\section{The barrier outside a curved emitter}

An electron that leaves a flat emitter in a uniform field $F$ crosses a triangular barrier, and its escape current carries the Fowler--Nordheim factor $\exp(-B/F)$, with $B$ set by the barrier height and the electron mass. Outside a convex emitter the field lines spread, so the field falls within the barrier itself. We shall find the resulting change of the exponent twice: from the Wentzel--Kramers--Brillouin (WKB) integral, and from a perturbation of the wave function that makes no use of that integral. At each prompt marked \textbf{Predict}, work out your answer before reading on.

\subsection{Model and conventions}

The emitter is a long cylinder or a sphere of radius $r$. It is surrounded by a uniform, charge-free oxide and, at a distance $t$ from its surface, by a concentric collecting electrode. The integer $n$ counts the curved directions of the surface: $n=1$ for the cylinder and $n=2$ for the sphere, while $n=0$ gives the plane. The distance from the surface is $x$, and the distance from the axis or centre is $\rho=r+x$.

The elementary charge is $q>0$. The field in the oxide at $x=0$ has magnitude $F$ and pulls electrons away from the emitter. The electron has one definite energy, which we take as zero, and the conduction band edge of the oxide at $x=0$ lies a height $\phi$ above it. In the oxide the electron has a constant, isotropic effective mass $m$. It has no angular momentum and no momentum along the cylinder axis. The model contains no image potential and no scattering. The barrier ends inside the oxide, and no wave returns from beyond it.

These quantities define a tunnel length, a decay constant and a measure of curvature:
\begin{equation}
L=\frac{\phi}{qF},\qquad \kappa=\frac{\sqrt{2m\phi}}{\hbar},\qquad \epsilon=\frac{L}{r}.
\label{eq:scales}
\end{equation}
The length $L$ is the width that the barrier would have if the field kept its surface value.

\subsection{The potential}

By Gauss's law the same flux crosses every concentric surface in the oxide. The area of such a surface grows as $\rho^n$, so the field magnitude is
\begin{equation}
\mathcal{E}(x)=F\left(\frac{r}{r+x}\right)^{n}.
\label{eq:field}
\end{equation}
Integration from the surface gives the potential rise $V(x)$ and the barrier $U(x)=\phi-qV(x)$, with
\begin{equation}
V(x)=Fr\ln\left(1+\frac{x}{r}\right)\quad(n=1),\qquad
V(x)=\frac{Frx}{r+x}\quad(n=2).
\label{eq:potential}
\end{equation}

\begin{quote}
\textbf{Predict.} At equal surface field, is the curved barrier thicker or thinner than the triangular one? How should the first corrections for the sphere and the cylinder compare?
\end{quote}

Since $\mathcal{E}<F$ for $x>0$, the band edge descends more slowly than $\phi-qFx$, and the barrier is both higher and thicker. Expanding Eq.~\eqref{eq:potential} in $x/r$ gives
\begin{equation}
U(x)=\phi-qFx+\frac{nqF}{2r}\,x^2+O\!\left(\frac{qFx^3}{r^2}\right).
\label{eq:quadratic}
\end{equation}
The added term is proportional to $n$. Any effect of first order in $1/r$ is therefore twice as large for the sphere as for the cylinder.

\subsection{The quantity to be calculated}

For a wave function $\psi$ that depends on $\rho$ alone, the Laplacian is $d^2\psi/d\rho^2+(n/\rho)\,d\psi/d\rho$. The substitution $\psi=(r/\rho)^{n/2}u$ removes the first derivative from the Schr\"odinger equation:
\begin{equation}
-\frac{\hbar^2}{2m}\frac{d^2u}{dx^2}+\left[U(x)+\frac{\hbar^2n(n-2)}{8m\rho^2}\right]u=0.
\label{eq:radial}
\end{equation}
The second term in the bracket vanishes for the sphere. For the cylinder it is of second order in $1/r$, so it cannot alter a first-order correction, and we drop it throughout. Both shapes then pose a one-dimensional problem with the barrier $U(x)$.

The particle current per unit area of the emitter surface is $j=(\hbar/m)\,\mathrm{Im}(u^*\,du/dx)$, which is independent of $x$. We define the tunnelling exponent $G$ by
\begin{equation}
j=\frac{\hbar\kappa}{m}\,|u|^2_{x=0}\;e^{-G}.
\label{eq:defG}
\end{equation}
Thus $e^{-G}$ measures the current that escapes for a given probability density at the surface, and all comparisons of currents below are made at equal surface density. Both routes will show that, for a thick barrier and $L\ll r$,
\begin{equation}
G\simeq\frac{B}{F}\left(1+\frac{2n}{5}\,\frac{L}{r}\right),\qquad
B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q}.
\label{eq:result}
\end{equation}
We write $G_0=B/F=\tfrac43\kappa L$ for the flat exponent; a thick barrier means $G_0\gg1$.

\section{First route: the WKB integral as an average}

\subsection{From the wave to the integral}

Let $x_t$ be the turning point, where $U(x_t)=0$, and let $p(x)=\sqrt{2mU(x)}/\hbar$ be the local decay constant. For a thick, smooth barrier with a simple turning point, the WKB connection formula joins an outgoing wave of current $\hbar|C|^2/m$ to a solution inside the barrier whose dominant part is
\begin{equation}
u(x)=\frac{C}{\sqrt{p(x)}}\exp\left(\int_x^{x_t}p(x')\,dx'\right).
\end{equation}
At the surface $p(0)=\kappa$. Inserting the current and the surface amplitude in Eq.~\eqref{eq:defG} cancels $C$ and leaves
\begin{equation}
G=2\int_0^{x_t}p\,dx=2\kappa\int_0^{x_t}\sqrt{\frac{U(x)}{\phi}}\;dx.
\label{eq:wkb}
\end{equation}

\begin{quote}
\textbf{Predict.} Curvature changes both the square root and the upper limit of this integral. Which variable of integration would make the two of them independent of $r$?
\end{quote}

Use the fraction of the barrier height that the electron has already descended,
\begin{equation}
s=\frac{qV(x)}{\phi}.
\end{equation}
It increases monotonically from $0$ at the surface to $1$ at the turning point, whatever the radius, and $U/\phi=1-s$. Its differential is $ds=q\mathcal{E}\,dx/\phi$, so that $dx=L\,(F/\mathcal{E})\,ds$. With $2\kappa L=\tfrac32G_0$, Eq.~\eqref{eq:wkb} becomes
\begin{equation}
G=G_0f_n,\qquad f_n=\int_0^1\frac32\sqrt{1-s}\;\frac{F}{\mathcal{E}}\;ds.
\label{eq:average}
\end{equation}
All the geometry now sits in the ratio $F/\mathcal{E}$.

\subsection{The weight and its moments}

Denote an integral with the weight $\tfrac32\sqrt{1-s}$ by angular brackets. The substitution $s=1-v^2$ turns the moments into integrals of polynomials,
\begin{equation}
\langle s^k\rangle=3\int_0^1v^2(1-v^2)^k\,dv,
\end{equation}
of which the first three are
\begin{equation}
\langle1\rangle=1,\qquad
\langle s\rangle=3\left(\frac13-\frac15\right)=\frac25,\qquad
\langle s^2\rangle=3\left(\frac13-\frac25+\frac17\right)=\frac{8}{35}.
\label{eq:moments}
\end{equation}
The weight is normalised, so Eq.~\eqref{eq:average} states that $G=B\langle1/\mathcal{E}\rangle$. The exponent is $B$ times an average of the reciprocal field across the barrier. For the plane, $\mathcal{E}=F$ and we recover $G=B/F$.

\begin{quote}
\textbf{Predict.} Eliminate $x$ between Eqs.~\eqref{eq:field} and \eqref{eq:potential}. What is $F/\mathcal{E}$ as a function of $s$ for each shape, and which moment fixes the first correction?
\end{quote}

Because $\phi=qFL$, we have $\epsilon s=V/(Fr)$. For the cylinder this reads $\epsilon s=\ln(1+x/r)$, and $F/\mathcal{E}=1+x/r$. For the sphere it reads $1-\epsilon s=r/(r+x)$, and $F/\mathcal{E}=(1+x/r)^2$. Hence
\begin{equation}
\frac{F}{\mathcal{E}}=e^{\epsilon s}\quad(n=1),\qquad
\frac{F}{\mathcal{E}}=\frac{1}{(1-\epsilon s)^2}\quad(n=2).
\label{eq:ratio}
\end{equation}
Both expressions begin as $1+n\epsilon s$. The first moment therefore decides the correction:
\begin{equation}
f_n=1+n\epsilon\langle s\rangle+O(\epsilon^2)=1+\frac{2n}{5}\,\epsilon+O(\epsilon^2).
\label{eq:first}
\end{equation}
This is Eq.~\eqref{eq:result}. The exponent $B/F$ is multiplied by $1+2L/(5r)$ for a cylinder and by $1+4L/(5r)$ for a sphere. To this order, the barrier acts as a triangular one whose field is the actual field at the depth $x=2L/5$.

\subsection{The remainder}

Let $\Delta_n=f_n-1-2n\epsilon/5$ be what the first-order formula omits.

\begin{quote}
\textbf{Predict.} Is $\Delta_n$ positive or negative? Does the first-order formula overestimate or underestimate the WKB current?
\end{quote}

Both functions in Eq.~\eqref{eq:ratio} are convex and lie above their tangents at $s=0$. So $\Delta_n>0$, and the first-order formula overestimates the current. To bound the excess, put $y=\epsilon s$, with $0\le y\le\epsilon$. Taylor's theorem places $e^y-1-y$ between $y^2/2$ and $e^\epsilon y^2/2$. For the sphere, with $\epsilon<1$,
\begin{equation}
\frac{1}{(1-y)^2}-1-2y=\frac{y^2(3-2y)}{(1-y)^2},
\end{equation}
which lies between $3y^2$ and $3y^2/(1-\epsilon)^2$. Averaging with $\langle s^2\rangle=8/35$ gives
\begin{equation}
\frac{4}{35}\epsilon^2\le\Delta_1\le\frac{4}{35}\epsilon^2e^\epsilon,\qquad
\frac{24}{35}\epsilon^2\le\Delta_2\le\frac{24}{35}\,\frac{\epsilon^2}{(1-\epsilon)^2}.
\label{eq:bounds}
\end{equation}

The averages can also be evaluated in closed form. Put $s=1-v^2$ again and integrate by parts, differentiating one factor $v$ and integrating the rest. For the cylinder,
\begin{equation}
\begin{aligned}
f_1&=3\int_0^1v^2e^{\epsilon(1-v^2)}dv
=\frac{3}{2\epsilon}\left[\int_0^1e^{\epsilon(1-v^2)}dv-1\right]\\
&=\frac{3}{2\epsilon}\left[\frac{\sqrt{\pi}\,e^\epsilon\,\mathrm{erf}\sqrt{\epsilon}}{2\sqrt{\epsilon}}-1\right],
\end{aligned}
\label{eq:cylinder}
\end{equation}
and for the sphere,
\begin{equation}
\begin{aligned}
f_2&=3\int_0^1\frac{v^2\,dv}{(1-\epsilon+\epsilon v^2)^2}
=\frac{3}{2\epsilon}\left[\int_0^1\frac{dv}{1-\epsilon+\epsilon v^2}-1\right]\\
&=\frac{3}{2\epsilon}\left[\frac{\arcsin\sqrt{\epsilon}}{\sqrt{\epsilon(1-\epsilon)}}-1\right].
\end{aligned}
\label{eq:sphere}
\end{equation}

\begin{quote}
\textbf{Predict.} The factor $f_2$ diverges as $\epsilon\to1$. What happens to the turning point there?
\end{quote}

Setting $s=1$ in the relations between $s$ and $x$ gives
\begin{equation}
x_t=r\,(e^\epsilon-1)\quad(n=1),\qquad x_t=\frac{L}{1-\epsilon}\quad(n=2).
\label{eq:turning}
\end{equation}
The turning point of the sphere recedes to infinity. By Eq.~\eqref{eq:potential} the potential rise outside a sphere stays below $Fr$, so for $qFr\le\phi$ the band edge does not come down to the energy of the electron.

The curvature $\epsilon$ alone fixes the factors $f_n=G/G_0$, which the figure shows from Eqs.~\eqref{eq:cylinder} and \eqref{eq:sphere} together with their first-order forms, for an oxide thick enough to contain the turning point. Both start from the flat value $1$, the sphere with twice the slope of the cylinder, and both lie above their tangents. The cylinder stays close to its straight line, while the sphere bends away from its own much sooner.

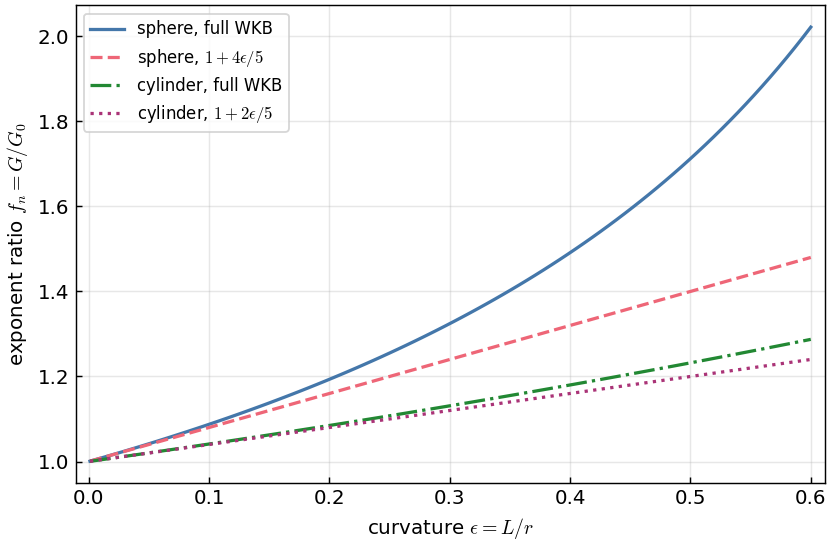

\section{Second route: perturbing the Airy wave}

\subsection{Scaling the wave equation}

We start again from Eqs.~\eqref{eq:quadratic}, \eqref{eq:radial} and \eqref{eq:defG}, and solve the differential equation to first order in $1/r$. Introduce
\begin{equation}
\ell=\left(\frac{\hbar^2}{2mqF}\right)^{1/3},\qquad
z=\frac{L-x}{\ell},\qquad z_0=\frac{L}{\ell},\qquad \eta=\frac{n\ell}{2r}.
\end{equation}
The surface is at $z=z_0$, and $z$ decreases as the electron moves outward. In this section a prime means $d/dz$. Dividing the wave equation by the energy $qF\ell=\hbar^2/(2m\ell^2)$ and using $x=\ell(z_0-z)$ gives, to first order in $1/r$,
\begin{equation}
u''=\left[z+\eta\,(z_0-z)^2\right]u.
\label{eq:scaled}
\end{equation}
The new parameters are tied to the old ones by
\begin{equation}
\kappa\ell=\sqrt{z_0},\qquad G_0=\frac43z_0^{3/2},\qquad \eta z_0=\frac{n\epsilon}{2}.
\label{eq:links}
\end{equation}

\subsection{The flat emitter}

For $\eta=0$, Eq.~\eqref{eq:scaled} is Airy's equation, with the real solutions $\mathrm{Ai}(z)$ and $\mathrm{Bi}(z)$.

\begin{quote}
\textbf{Predict.} A real solution carries no current. For large negative $z$, $\mathrm{Bi}$ behaves as a cosine and $\mathrm{Ai}$ as a sine of the same phase. Which combination is an outgoing wave?
\end{quote}

The combination is
\begin{equation}
w=\mathrm{Bi}+i\,\mathrm{Ai}\simeq\frac{1}{\sqrt{\pi}\,|z|^{1/4}}
\exp\left[i\left(\frac23|z|^{3/2}+\frac{\pi}{4}\right)\right]\qquad(z\to-\infty),
\end{equation}
whose phase increases with $x$. The Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$ gives $\mathrm{Im}(w^*w')=-1/\pi$. Since $d/dx=-\ell^{-1}d/dz$, the current is $j=\hbar/(\pi m\ell)$, directed outward. For any solution normalised to this current, Eq.~\eqref{eq:defG} reduces to
\begin{equation}
G=\ln\left[\pi\sqrt{z_0}\;|u(z_0)|^2\right].
\label{eq:amplitude}
\end{equation}
The exponent is thus read from the surface amplitude needed to sustain a fixed outgoing current.

Write $M=|w|^2=\mathrm{Ai}^2+\mathrm{Bi}^2$. For large positive $z$ the asymptotic expansions of the Airy functions and their derivatives give
\begin{equation}
M=\frac{e^{\frac43z^{3/2}}}{\pi\sqrt z}\left[1+O(z^{-3/2})\right],\qquad
\frac{M'}{M}=2\sqrt z-\frac{1}{2z}+O(z^{-5/2}).
\label{eq:asymptotic}
\end{equation}
With $u=w$, Eq.~\eqref{eq:amplitude} becomes $G=\tfrac43z_0^{3/2}+O(z_0^{-3/2})$. The leading term is $G_0=B/F$.

\subsection{The first-order wave}

Now put $u=w+\eta u_1$ and collect the terms of order $\eta$ in Eq.~\eqref{eq:scaled}:
\begin{equation}
u_1''-z\,u_1=(z_0-z)^2\,w.
\label{eq:inhomogeneous}
\end{equation}

\begin{quote}
\textbf{Predict.} Because $w''=zw$, every derivative of $w$ reduces to a combination of $w$ and $w'$ with polynomial coefficients. What form would you try for $u_1$?
\end{quote}

Try $u_1=aw+bw'$, with real polynomials $a(z)$ and $b(z)$. Differentiating, and replacing $w''$ by $zw$ each time, gives
\begin{equation}
\begin{aligned}
u_1'&=(a'+zb)\,w+(a+b')\,w',\\
u_1''-zu_1&=(a''+2zb'+b)\,w+(2a'+b'')\,w'.
\end{aligned}
\label{eq:derivatives}
\end{equation}
The right side of Eq.~\eqref{eq:inhomogeneous} contains no $w'$, so we require $2a'+b''=0$. Thus $a=-b'/2$ plus a constant. The constant adds a multiple of $w$, which changes the normalisation and cancels from Eq.~\eqref{eq:defG}; we set it to zero. Matching the coefficient of $w$ then requires
\begin{equation}
-\frac12b'''+2zb'+b=z_0^2-2z_0z+z^2.
\end{equation}

\begin{quote}
\textbf{Predict.} What does the operator $2z\,d/dz+1$ do to a power $z^k$? Use the answer to write down $b$.
\end{quote}

It multiplies $z^k$ by $2k+1$. For a quadratic $b$ the third derivative vanishes, so the three terms on the right are divided by $1$, $3$ and $5$ in turn:
\begin{equation}
b=z_0^2-\frac23z_0z+\frac15z^2,\qquad a=\frac{z_0}{3}-\frac{z}{5}.
\label{eq:polynomials}
\end{equation}
The remaining freedom in $u_1$ is a multiple of the second homogeneous solution $w^*$. That is an incoming wave, which the model excludes. The terms $aw$ and $bw'$ both carry the outgoing phase, so the boundary condition is met.

\begin{quote}
\textbf{Predict.} Equation~\eqref{eq:amplitude} requires the current to keep its unperturbed value. Has $u_1$ changed it?
\end{quote}

From Eq.~\eqref{eq:derivatives}, $\mathrm{Im}(w^*u_1')=(a+b')\,\mathrm{Im}(w^*w')$, while $\mathrm{Im}(u_1^*w')=a\,\mathrm{Im}(w^*w')$. Adding these contributions gives
\begin{equation}
\mathrm{Im}(u^*u')=-\frac1\pi\left[1+\eta\,(2a+b')\right]+O(\eta^2).
\end{equation}
Since $2a+b'=0$, the current is unchanged at first order, and Eq.~\eqref{eq:amplitude} applies.

\subsection{The amplitude at the surface}

Using $2\,\mathrm{Re}(w^*w')=M'$, we find $|u|^2=M+\eta\,(2aM+bM')+O(\eta^2)$. At the surface, Eq.~\eqref{eq:polynomials} gives
\begin{equation}
b(z_0)=\frac{8}{15}z_0^2,\qquad 2a(z_0)=\frac{4}{15}z_0.
\end{equation}
The term of first order in $\eta$ in Eq.~\eqref{eq:amplitude} is therefore
\begin{equation}
\delta G=\eta\left(2a+b\,\frac{M'}{M}\right)_{z_0}
=\frac{8}{15}\,\eta z_0^2\left[\frac{M'(z_0)}{M(z_0)}+\frac{1}{2z_0}\right].
\label{eq:shift}
\end{equation}

\begin{quote}
\textbf{Predict.} Insert Eq.~\eqref{eq:asymptotic}. Which terms cancel, and what is left when $\delta G$ is divided by $G_0$?
\end{quote}

The two terms in $1/(2z_0)$ cancel, and the bracket tends to $2\sqrt{z_0}$. Define its ratio to that limit,
\begin{equation}
\Lambda(z_0)=\frac{1}{2\sqrt{z_0}}\left[\frac{M'(z_0)}{M(z_0)}+\frac{1}{2z_0}\right]=1+O(z_0^{-3}).
\label{eq:lambda}
\end{equation}
Then, with Eq.~\eqref{eq:links},
\begin{equation}
\delta G=\frac{16}{15}\,\eta z_0^{5/2}\Lambda
=\frac43z_0^{3/2}\cdot\frac45\,\eta z_0\,\Lambda
=G_0\,\frac{2n}{5}\,\epsilon\,\Lambda.
\label{eq:second}
\end{equation}
For a thick barrier $\Lambda\to1$, and $G_0+\delta G$ is again Eq.~\eqref{eq:result}. The coefficient $2/5$, which the first route obtained as a mean value, has here come from matching polynomials in the wave equation.

\section{A silicon nanocrystal as the emitter}

Take a spherical silicon nanocrystal of radius 15 nm that loses an electron through the surrounding cell oxide. We assume a barrier height of 3.0 eV above the level of that electron, an effective mass in the oxide of 0.5 times the free-electron mass, and an oxide thickness of 8 nm. The numbers that follow belong to this model.

These parameters give a constant $B$ of 25.1 V/nm. At a surface field of 1.0 V/nm the tunnel length is 3 nm, the ratio $\epsilon$ is 0.200, and the flat exponent $G_0$ is 25.1. Equation~\eqref{eq:turning} puts the turning point at 3.75 nm, inside the oxide as required. The first-order factor $1+4L/(5r)$ is 1.16.

\begin{quote}
\textbf{Predict.} The exponent rises by 16 percent. Does the current fall by a similar percentage?
\end{quote}

The current responds to the absolute change of the exponent, which is 4.02. It therefore falls by a factor of 55 relative to a flat emitter at the same surface field. Equation~\eqref{eq:sphere} gives 1.193 for $f_2$, and hence a reduction by a factor of 128. The omitted part of the exponent, $G_0\Delta_2$, is 0.84, between the limits 0.69 and 1.08 of Eq.~\eqref{eq:bounds}. For a cylinder of the same radius the first-order factor is 1.080, and Eq.~\eqref{eq:cylinder} gives 1.085.

The table lists the exponents of the sphere at three fields, for each of which $x_t<t$. Its last column is the factor by which the first-order formula overestimates the WKB current.

\begin{center}
\begin{tabular}{cccccc}
\hline
$F$ (V/nm) & $\epsilon$ & $G_0$ & $G_0(1+4\epsilon/5)$ & $G_0f_2$ & $e^{G_0\Delta_2}$\\
\hline
0.8 & 0.250 & 31.4 & 37.6 & 39.4 & 5.7\\
1.0 & 0.200 & 25.1 & 29.1 & 30.0 & 2.3\\
1.5 & 0.133 & 16.7 & 18.5 & 18.7 & 1.3\\
\hline
\end{tabular}
\end{center}

The first-order correction $G_0\,(4\epsilon/5)$ scales as $F^{-2}$ and the leading remainder as $F^{-3}$, so both grow as the field is lowered.

\begin{quote}
\textbf{Predict.} Compare the nanocrystal with a flat emitter at the same oxide thickness and the same voltage across the oxide. Which has the smaller exponent?
\end{quote}

By Eq.~\eqref{eq:potential}, a surface field of 1.0 V/nm on the sphere needs a voltage $Frt/(r+t)$ of 5.22 V. Across a flat oxide this voltage produces 0.652 V/nm. The flat barrier still ends inside the oxide, and its exponent is 38.5, larger than the 30.0 of the sphere. In this model the concentration of the field at the surface outweighs its fall within the barrier. Equation~\eqref{eq:result} accounts for the fall, and the concentration enters through the value of $F$.

\section{What each route assumes}

\paragraph{Shared premises.} Both routes use the same model: a symmetric emitter in a charge-free oxide, a barrier without image potential, a constant isotropic mass, and radial motion at a single energy without scattering. Both require $x_t<t$ and a purely outgoing wave. Both drop the term in $1/\rho^2$ of Eq.~\eqref{eq:radial} for the cylinder, and both measure the current at given surface density through Eq.~\eqref{eq:defG}. Their agreement checks the calculation within these premises.

\paragraph{The first route.} It assumes a thick barrier at the outset, when it adopts the WKB connection formula. It needs the potential across the whole barrier, and that potential must be monotonic for $s$ to serve as a variable. It makes no assumption of weak curvature before the expansion in Eq.~\eqref{eq:first}. Within the WKB approximation, Eqs.~\eqref{eq:cylinder} and \eqref{eq:sphere} hold for every $\epsilon$ that leaves the turning point inside the oxide, which for the sphere implies $\epsilon<1$.

\paragraph{The second route.} It assumes weak curvature at the outset and keeps the barrier through its $x^2$ term, so it needs the field and the field gradient at the surface. It uses no connection formula, since the Airy wave is valid through the turning point. It gives the slope of $G$ with respect to $\epsilon$ at $\epsilon=0$ for any $z_0>0$. The assumption of a thick barrier enters at the end, when the flat exponent is replaced by $G_0$ and $\Lambda$ by one.

\begin{quote}
\textbf{Predict.} The two routes make the same two approximations in opposite order. Which route can measure the error of the other's first step?
\end{quote}

Each can do so for the other. The second route measures the thick-barrier approximation at small curvature. For the nanocrystal at 1.0 V/nm, $z_0$ is 7.08. The flat exponent from Eq.~\eqref{eq:amplitude} exceeds $G_0$ by 0.012, and $\Lambda$ is 0.9995, so the WKB value of the first-order coefficient is correct to better than one part in a thousand.

The first route measures the weak-curvature approximation. At the surface the real part of $\eta u_1/w$ equals $\delta G/2$, so treating $\eta u_1$ as a small addition to the wave requires $\delta G\ll1$. The nanocrystal, with a shift of 4.02, does not meet this condition. The second route still fixes the coefficient of $\epsilon$, but the use of the linear formula at this curvature rests on the bounds of Eq.~\eqref{eq:bounds}.

Those bounds give two ranges of validity. For $G_0\gg1$ and $L\ll r$, the factors $1+2L/(5r)$ for the cylinder and $1+4L/(5r)$ for the sphere reproduce the WKB exponent with a relative error of order $(L/r)^2$. To reproduce the WKB current with a small relative error, they must satisfy the further condition $(B/F)(L/r)^2\ll1$.